# The London equation for three s electrons and its conical intersection

## The system and the result

Three atoms with clamped nuclei carry one valence s electron each. For LiH₂ the orbitals are the Li 2s orbital $a$ and the two H 1s orbitals $b$ and $c$; the Li 1s shell belongs to a fixed core. Number the pairs $1=ab$, $2=ac$, $3=bc$, so that $r_1$ and $r_2$ are the Li–H distances and $r_3$ is the H–H distance. The zero of energy is that of the three separated atoms.

Each pair has a Coulomb integral $Q_k(r_k)$ and an exchange integral $J_k(r_k)$. The sign convention is that the isolated pair has singlet energy $Q_k+J_k$ and triplet energy $Q_k-J_k$, so $J_k<0$ puts the singlet lower. No two pairs are assumed to have equal integrals. With $Q=Q_1+Q_2+Q_3$, the result to be derived is the London equation for the two doublet sheets,

$$E_\mp=Q\mp\Delta,\qquad \Delta=\sqrt{\tfrac12\left[(J_1-J_2)^2+(J_2-J_3)^2+(J_3-J_1)^2\right]}. \tag{1}$$

At each **Predict**, work out an answer before reading on.

> **Predict.** Three spins ½ have eight states. Why should there be two doublet sheets?

Two of the spins couple to 0 or 1. Adding the third gives a doublet from the first case, and a doublet and a quartet from the second. A Hamiltonian invariant under spin rotations has energies independent of the projection $M_S$, so it suffices to take $M_S=\tfrac12$. That space has three states: one from the quartet and one from each doublet.

## Route 1: determinants and valence-bond structures

### Step 1. Reduce the integrals

Take real, normalised atomic orbitals and a spin-free Hamiltonian $H$ that is symmetric in the three electrons. For the product $\phi=a(1)b(2)c(3)$, split it as

$$H=H_0+V_1+V_2+V_3 .$$

Here $H_0$ is the sum of the three atomic Hamiltonians minus the atomic energies, and the orbitals are their eigenfunctions, so $H_0\phi=0$. The term $V_k$ holds all interactions between the two atoms of pair $k$: core with core, electron with electron, and each electron with the other core.

Keep the configurations with one electron in each orbital. For a spin function $\chi$ the Slater determinant is $\Psi=6^{-1/2}\sum_\sigma \mathrm{sgn}(\sigma)\,\sigma(\phi\chi)$, summed over the six permutations $\sigma$ of the electrons. Because $H$ commutes with each permutation, the double sum in a matrix element collapses to a single one:

$$\langle\Psi|H|\Psi'\rangle=\sum_\sigma \mathrm{sgn}(\sigma)\,\langle\phi|H|\sigma\phi\rangle\,\langle\chi|\sigma\chi'\rangle . \tag{2}$$

Since $H_0\phi=0$, the spatial factor is $\sum_k\langle\phi|V_k|\sigma\phi\rangle$.

> **Predict.** One of the three electrons does not appear in $V_k$. What does it contribute to $\langle\phi|V_k|\sigma\phi\rangle$?

This spectator contributes a factor 1 if $\sigma$ leaves it in place, and an overlap such as $\langle c|a\rangle$ if $\sigma$ moves it. *Neglect of overlap* means here that these spectator overlaps, and the overlaps in the normalisation, are set to zero. Each $V_k$ then survives for two permutations, the identity and the swap of its own pair. For pair 1 they give

$$Q_1=\langle a(1)b(2)|V_1|a(1)b(2)\rangle,\qquad J_1=\langle a(1)b(2)|V_1|b(1)a(2)\rangle,$$

and likewise for pairs 2 and 3. Each $J_k$ is kept whole, with its core-attraction terms. The spatial factor in (2) is therefore $Q$ for the identity, $J_k$ for the swap of pair $k$, and zero for the two cyclic permutations, which move every electron. For two atoms alone the same rule gives $Q_k+J_k$ for the symmetric spatial function (singlet) and $Q_k-J_k$ for the antisymmetric one (triplet), as the convention requires.

### Step 2. Build the matrix

With a bar marking spin down, the determinants with $M_S=\tfrac12$ are

$$\Psi_a=|\bar a\,b\,c|,\qquad \Psi_b=|a\,\bar b\,c|,\qquad \Psi_c=|a\,b\,\bar c| .$$

They are orthonormal when overlap is neglected.

> **Predict.** Which exchange integral appears in $\langle\Psi_a|H|\Psi_a\rangle$, and which connects $\Psi_a$ to $\Psi_b$?

The spin factor in (2) is 1 when the swap turns $\chi'$ into $\chi$, and zero otherwise. In $\Psi_a$ the parallel spins sit on $b$ and $c$, so the diagonal element is $Q-J_3$; the minus sign is the sign of the swap. Swapping pair 1 moves the down spin between $a$ and $b$, so the connecting element is $-J_1$. The other elements follow in the same way. In the order $\Psi_a,\Psi_b,\Psi_c$,

$$\mathbf H=Q\,\mathbf 1-\begin{pmatrix}J_3&J_1&J_2\\ J_1&J_2&J_3\\ J_2&J_3&J_1\end{pmatrix}. \tag{3}$$

All rows have the same sum, so $\Psi_a+\Psi_b+\Psi_c$ is an eigenvector with energy $Q-J_1-J_2-J_3$. It results from applying the spin-lowering operator to $|a\,b\,c|$ and is therefore the quartet. The doublets are orthogonal to it: their three coefficients sum to zero.

### Step 3. Form the two bond structures

A valence-bond structure couples one pair to a singlet and leaves the third spin up. Choose

$$A=\frac{\Psi_c-\Psi_b}{\sqrt2}\quad(\text{H–H bond}),\qquad B=\frac{\Psi_a-\Psi_b}{\sqrt2}\quad(\text{Li–H bond in pair 1}).$$

The structure with the bond in pair 2 is $(\Psi_c-\Psi_a)/\sqrt2=A-B$, so it adds nothing to the basis.

> **Predict.** The orbital overlaps have been dropped. Is $\langle A|B\rangle$ zero?

It is $\tfrac12$, because both structures contain $\Psi_b$. This overlap comes from the spin coupling and stays in the secular problem.

Let $\bar J=(J_1+J_2+J_3)/3$ and define

$$u_k=\tfrac32\,(J_k-\bar J),\qquad u_1+u_2+u_3=0 .$$

For example, $u_3=J_3-\tfrac12(J_1+J_2)$. Taking (3) between the coefficient vectors of $A$ and $B$ gives

$$\begin{aligned}H_{AA}&=Q+J_3-\tfrac12(J_1+J_2)=Q+u_3,\\ H_{BB}&=Q+J_1-\tfrac12(J_2+J_3)=Q+u_1,\\ H_{AB}&=\tfrac12Q-J_2+\tfrac12(J_1+J_3)=\tfrac12Q-u_2 .\end{aligned}$$

### Step 4. Solve the secular equation

With $\varepsilon=E-Q$, the condition $\det(H_{ij}-E\langle i|j\rangle)=0$ for $i,j\in\{A,B\}$ reads

$$(u_3-\varepsilon)(u_1-\varepsilon)-\left(u_2+\tfrac12\varepsilon\right)^2=0 . \tag{4}$$

> **Predict.** What becomes of the term linear in $\varepsilon$?

Its coefficient is $-(u_1+u_2+u_3)=0$, so the roots lie symmetrically about $Q$. What remains is $\tfrac34\varepsilon^2=u_2^2-u_1u_3$. Substituting $u_2=-(u_1+u_3)$ shows that the right side equals $\tfrac12(u_1^2+u_2^2+u_3^2)$. Hence

$$\varepsilon^2=\tfrac23\sum_k u_k^2=\tfrac32\sum_k(J_k-\bar J)^2 .$$

For three numbers, the sum of the squared pair differences is three times the sum of the squared deviations from the mean. Thus $\varepsilon^2=\Delta^2$, which is (1).

### Step 5. Pass to an orthonormal basis

The normalised doublet orthogonal to $A$ is

$$A'=\frac{2B-A}{\sqrt3}=\frac{2\Psi_a-\Psi_b-\Psi_c}{\sqrt6},$$

in which the two H spins form a triplet. Its coupling to $A$ is $(2H_{AB}-H_{AA})/\sqrt3=(u_1-u_2)/\sqrt3$. The two roots sum to $2Q$, which fixes the remaining diagonal element. In the basis $A,A'$,

$$\mathbf H_{\rm d}=Q\,\mathbf 1+\begin{pmatrix}x&y\\ y&-x\end{pmatrix},\qquad x=J_3-\tfrac12(J_1+J_2),\qquad y=\tfrac{\sqrt3}{2}(J_1-J_2), \tag{5}$$

so that $\Delta=\sqrt{x^2+y^2}$.

## Route 2: the algebra of spin exchange

This route starts from three spins and uses no orbitals, determinants or secular equation.

### Step 1. Fix the Hamiltonian by symmetry

Represent each atom by a spin ½, with operators $\mathbf s_a,\mathbf s_b,\mathbf s_c$ in units of $\hbar$. Assume that the Hamiltonian is a sum of three pair terms. Each acts on its own two spins, depends on its own distance, and is invariant under a joint rotation of the spins.

> **Predict.** How many independent numbers can one pair term contain at a given distance?

It contains two. By Schur's lemma a rotationally invariant operator is constant on the singlet and constant on the triplet. Call these constants $Q_k+J_k$ and $Q_k-J_k$; in this route that is the definition of $Q_k$ and $J_k$.

The product $\mathbf s_a\cdot\mathbf s_b$ is $-\tfrac34$ on the singlet and $\tfrac14$ on the triplet. The operator

$$P_1=\tfrac12+2\,\mathbf s_a\cdot\mathbf s_b$$

is therefore $-1$ on the singlet and $+1$ on the triplet. It exchanges the two spins and obeys $P_1^2=1$. Define $P_2$ and $P_3$ likewise. The pair term must be $Q_k-J_kP_k$, and the Hamiltonian is

$$H_{\rm s}=Q-K,\qquad K=J_1P_1+J_2P_2+J_3P_3 . \tag{6}$$

### Step 2. Find a sum rule

The total spin $\mathbf S=\mathbf s_a+\mathbf s_b+\mathbf s_c$ satisfies

$$\mathbf S^2=\tfrac94+2\left(\mathbf s_a\cdot\mathbf s_b+\mathbf s_a\cdot\mathbf s_c+\mathbf s_b\cdot\mathbf s_c\right).$$

> **Predict.** What is $P_1+P_2+P_3$ on a doublet?

Adding the three definitions gives $P_1+P_2+P_3=\mathbf S^2-\tfrac34$. On the quartet the sum is 3, so each $P_k$ equals 1 and the energy is $Q-J_1-J_2-J_3$. On a doublet $\mathbf S^2=\tfrac34$, and

$$P_1+P_2+P_3=0 . \tag{7}$$

Each $P_k$ commutes with $\mathbf S^2$ and $S_z$, so it maps the two-dimensional space with $S=M_S=\tfrac12$ into itself. The rest of this route works in that space.

### Step 3. Square the Hamiltonian

Write (7) as $P_1+P_2=-P_3$ and square it. The result is $2+P_1P_2+P_2P_1=1$. The same argument applies to each choice of two pairs, so

$$P_kP_l+P_lP_k=-1\qquad(k\ne l). \tag{8}$$

> **Predict.** The $P_k$ do not commute. Which operators are left in $K^2$?

None are left, because the cross terms occur in the combinations (8):

$$K^2=\sum_kJ_k^2+\sum_{k<l}J_kJ_l\,(P_kP_l+P_lP_k)=J_1^2+J_2^2+J_3^2-J_1J_2-J_2J_3-J_3J_1 .$$

Expanding the squares in (1) shows that this number is $\Delta^2$. Each eigenvalue of $K$ is therefore $+\Delta$ or $-\Delta$.

### Step 4. Show that both signs occur

> **Predict.** Could both eigenvalues be $+\Delta$? Which invariant of $K$ decides?

The trace decides. Multiply (8) from the left by $P_k$ to get $P_l+P_kP_lP_k=-P_k$. Cyclic invariance of the trace and $P_k^2=1$ give $2\,\mathrm{tr}P_l=-\mathrm{tr}P_k$. Interchanging the labels gives $2\,\mathrm{tr}P_k=-\mathrm{tr}P_l$, so both traces vanish. Then $\mathrm{tr}K=0$, the eigenvalues of $K$ are opposite, and (6) yields $E_\mp=Q\mp\Delta$. This is (1) again.

### Step 5. Identify the two splitting operators

Set $Z=-P_3$ and $X=(P_2-P_1)/\sqrt3$. Equation (8) gives $Z^2=X^2=1$ and $ZX+XZ=0$. Using (7) to rearrange $K$,

$$H_{\rm s}=Q+\left[J_3-\tfrac12(J_1+J_2)\right]Z+\tfrac{\sqrt3}{2}(J_1-J_2)\,X .$$

The coefficients are the $x$ and $y$ of (5). Because $Z$ and $X$ anticommute, the two contributions add in quadrature and cannot cancel each other.

## The seam and the cone

> **Predict.** A triangle has three internal coordinates. Do the sheets touch on a surface, along a curve or at a point?

The gap $E_+-E_-=2\sqrt{x^2+y^2}$ vanishes if and only if $x=y=0$, that is,

$$J_1=J_2=J_3 . \tag{9}$$

These are two conditions. Assume a non-collinear triangle, so that $r_1,r_2,r_3$ are regular coordinates, and smooth pair functions with $dJ_k/dr_k\ne0$. Then the $J_k$ are regular coordinates too, and the gradients of $x$ and $y$ are linearly independent. By the implicit function theorem the solutions of (9) form a curve, the *seam*.

Put $x=\Delta\cos\theta$ and $y=\Delta\sin\theta$. Over the $(x,y)$ plane the energies $E_\mp-Q$ form a double cone, and the gap grows in proportion to the distance from its apex. The lower eigenvector of (5) is

$$\psi_-=-\sin\tfrac{\theta}{2}\,A+\cos\tfrac{\theta}{2}\,A' .$$

One circuit around the seam raises $\theta$ by $2\pi$, so this real, continuously followed state returns with its sign reversed.

Now cross the seam along a straight line that is not tangent to it, with signed displacement $t$ from the seam point. The lower sheet is

$$E_-(t)=E_-(0)+q\,t-\kappa\,|t|+O(t^2),$$

where $q=dQ/dt$ and $\kappa=\sqrt{(dx/dt)^2+(dy/dt)^2}>0$, both taken at $t=0$. The slope jumps by $-2\kappa$. The lower sheet thus has neither a gradient nor a Hessian on the seam, and a seam point cannot be the saddle about which harmonic transition-state theory expands.

## A model of LiH₂ with unequal pair integrals

Assume the pair functions

$$J_k=-D_kz_k,\qquad Q_k=D_k\,(z_k^2-z_k),\qquad z_k=e^{-\beta_k(r_k-\rho_k)} . \tag{10}$$

The singlet curve $D_k(z_k^2-2z_k)$ is a Morse potential of depth $D_k$ with its minimum at $\rho_k$, and the triplet curve $D_kz_k^2$ is repulsive. The round parameters below are assumed, and all numbers that follow belong to this model.

| Pair | $D$ (eV) | $\beta$ (Å⁻¹) | $\rho$ (Å) |
|---|---|---|---|
| Li–H (pairs 1 and 2, subscript L) | 2.5 | 1.0 | 1.6 |
| H–H (pair 3, subscript H) | 4.5 | 2.0 | 0.75 |

> **Predict.** What does (1) give when Li is far away?

The integrals of pairs 1 and 2 vanish and $\Delta=|J_3|$. The lower sheet becomes the H–H singlet curve $Q_3+J_3$, and the upper sheet becomes the triplet curve. The Li + H₂ asymptote therefore has its minimum at $-D_{\rm H}$. Removing one H atom instead gives the LiH + H asymptote, with its minimum at $-D_{\rm L}$.

For a triangle with three different sides, (10) gives:

| Pair | $r_k$ (Å) | $Q_k$ (eV) | $J_k$ (eV) |
|---|---|---|---|
| 1 | 1.7 | -0.215 | -2.262 |
| 2 | 2.5 | -0.603 | -1.016 |
| 3 | 1.0 | -1.074 | -2.729 |

Here $Q$ is -1.892 eV and $\Delta$ is 1.534 eV. The doublets lie at -3.426 eV and -0.359 eV, and the quartet at 4.116 eV.

### Locating the seam

> **Predict.** Does the seam consist of equilateral triangles?

Condition (9) equates exchange integrals, and the two kinds of pair have different functions $J(r)$. Since the Li–H function is monotonic, $J_1=J_2$ requires $r_1=r_2\equiv r$. Taking the logarithm of $J_1=J_3$ then gives

$$r=\rho_{\rm L}+\frac{\beta_{\rm H}(r_3-\rho_{\rm H})-\ln(D_{\rm H}/D_{\rm L})}{\beta_{\rm L}} . \tag{11}$$

The seam is this family of isosceles triangles, subject to $0<r_3<2r$. Because $\beta_{\rm H}\ne\beta_{\rm L}$, the line (11) meets the equilateral line $r=r_3$ at a single size.

For any isosceles geometry with $r_1=r_2$ we have $y=0$, so $A$ and $A'$ are eigenstates with energies $Q+x$ and $Q-x$. On passing through the seam from $x<0$ to $x>0$, the lower state changes from H–H singlet coupling to H–H triplet coupling.

### The lowest point of the seam

On the seam write $J_k=-j$, so that $z_k=j/D_k$. Both sheets have the energy

$$E_{\rm seam}=Q=g\,j^2-3j,\qquad g=\frac{2}{D_{\rm L}}+\frac{1}{D_{\rm H}} .$$

Minimising over $j$ gives

$$j^*=\frac{3}{2g},\qquad E^*=-\frac{9}{4g},\qquad r_k^*=\rho_k+\frac{\ln(D_k/j^*)}{\beta_k} .$$

In the model $j^*$ is 1.47 eV. The Li–H distances are 2.13 Å and the H–H distance is 1.31 Å, which is a triangle with an H–Li–H angle of 35.8°. The energy $E^*$ is −2.20 eV. It lies 2.30 eV above the Li + H₂ minimum and 0.30 eV above the LiH + H minimum.

A cut through this seam point and a cut that just misses it are compared in the figure, which shows both sheets against $r_3$ at fixed Li–H distances. With $r_1=r_2$ held at 2.13 Å, the sheets touch at $r_3^*$ and $E^*$, and the lower one has a kink where its H–H coupling changes from singlet to triplet. With one Li–H distance lengthened and the other shortened by 0.1 Å, $y$ no longer vanishes, so both sheets are smooth and the gap narrows only to 0.51 eV.

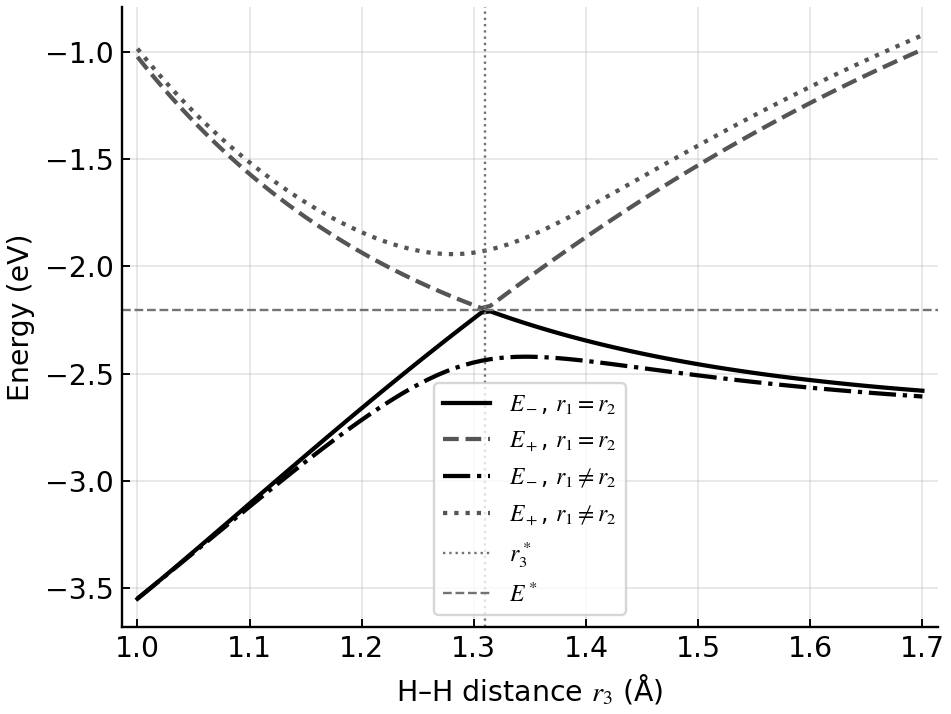

### The slopes of the cone

> **Predict.** If a small displacement from the seam is made ten times smaller, what happens to the gap?

On the seam $dJ_k/dr_k=\beta_kj$, so to first order in the displacements

$$x=j\left[\beta_{\rm H}\,\delta r_3-\tfrac12\beta_{\rm L}(\delta r_1+\delta r_2)\right],\qquad y=\tfrac{\sqrt3}{2}\,j\beta_{\rm L}\,(\delta r_1-\delta r_2).$$

Both vanish for $\delta r_1=\delta r_2=(\beta_{\rm H}/\beta_{\rm L})\,\delta r_3$, the direction of the seam. In any other direction the gap is of first order and shrinks by the same factor as the displacement.

An H–H stretch $\delta r_3=t$ at fixed Li–H distances opens the gap $2j\beta_{\rm H}|t|$. An antisymmetric stretch $\delta r_1=-\delta r_2=t$ at fixed $r_3$ opens the gap $2\sqrt3\,j\beta_{\rm L}|t|$. The table compares these slopes at $j=j^*$ with the ratio $(E_+-E_-)/t$ from the unexpanded equations (1) and (10).

| $t$ (Å) | H–H stretch (eV/Å) | Antisymmetric stretch (eV/Å) |
|---|---|---|
| 0.1 | 5.320 | 5.094 |
| 0.01 | 5.811 | 5.083 |
| 0.001 | 5.864 | 5.083 |
| limit $t\to0^+$ | 5.870 | 5.083 |

## What each route assumes

Both routes assume clamped nuclei, one active electron per atom and invariance under spin rotations. Their other premises differ.

| | Route 1 | Route 2 |
|---|---|---|
| State space | One fixed real s orbital per atom, singly occupied; no ionic or p configurations | Three spins ½ with an orthonormal product basis |
| Hamiltonian | Spin-free electronic Hamiltonian with fixed cores | Sum of rotationally invariant pair terms |
| Meaning of $Q_k$, $J_k$ | Integrals over atomic orbitals | Half the sum and half the difference of the pair's singlet and triplet energies |
| Overlap | Dropped in the normalisation and in spectator factors | Does not enter |
| Pair additivity | Follows from dropping the spectator overlaps | Is a premise |
| Antisymmetry | Imposed through determinants | Absorbed in the singlet and triplet energies |

In both routes the algebra treats $Q$ and the $J_k$ as numbers at one geometry. Equations (1) and (9) therefore still hold if these numbers depend on all three distances. The cone then requires independent gradients of $x$ and $y$ as a separate premise. The straight seam (11) rests on the model functions (10).

> **Predict.** In Route 1, restore the spatial integral of the cyclic permutations and keep the normalisation unchanged. Does the intersection survive?

For real orbitals the two cyclic permutations, which are even and inverse to each other, have the same real integral $C$. By (2) they add $C$ to each off-diagonal element of (3). On a vector whose coefficients sum to zero, this addition acts as multiplication by $-C$. Both sheets shift by $-C$, and the gap and the seam are unchanged.

> **Predict.** In Route 2, can a rotationally invariant three-spin term open a gap on the seam?

The Hermitian operator $Y=i(P_1P_2-P_2P_1)/\sqrt3$ can. On the doublet space, (8) and $P_k^2=1$ give $Y^2=1$. The operator anticommutes with $P_1$ and $P_2$, and by (7) with $P_3$. Adding $\lambda Y$ with real $\lambda$ to (6) therefore gives

$$E_\mp=Q\mp\sqrt{\Delta^2+\lambda^2},$$

and degeneracy would require the third condition $\lambda=0$. Time reversal reverses each spin and conjugates $i$, so it leaves the $P_k$ unchanged and reverses $Y$. Route 2 excludes this term by pair additivity, and time-reversal invariance excludes it even without that premise. Route 1 excludes it because a real Hamiltonian and real orbitals give a real symmetric matrix. In each route the splitting is thus governed by the two quantities $x$ and $y$, and the sheets touch where $J_1=J_2=J_3$.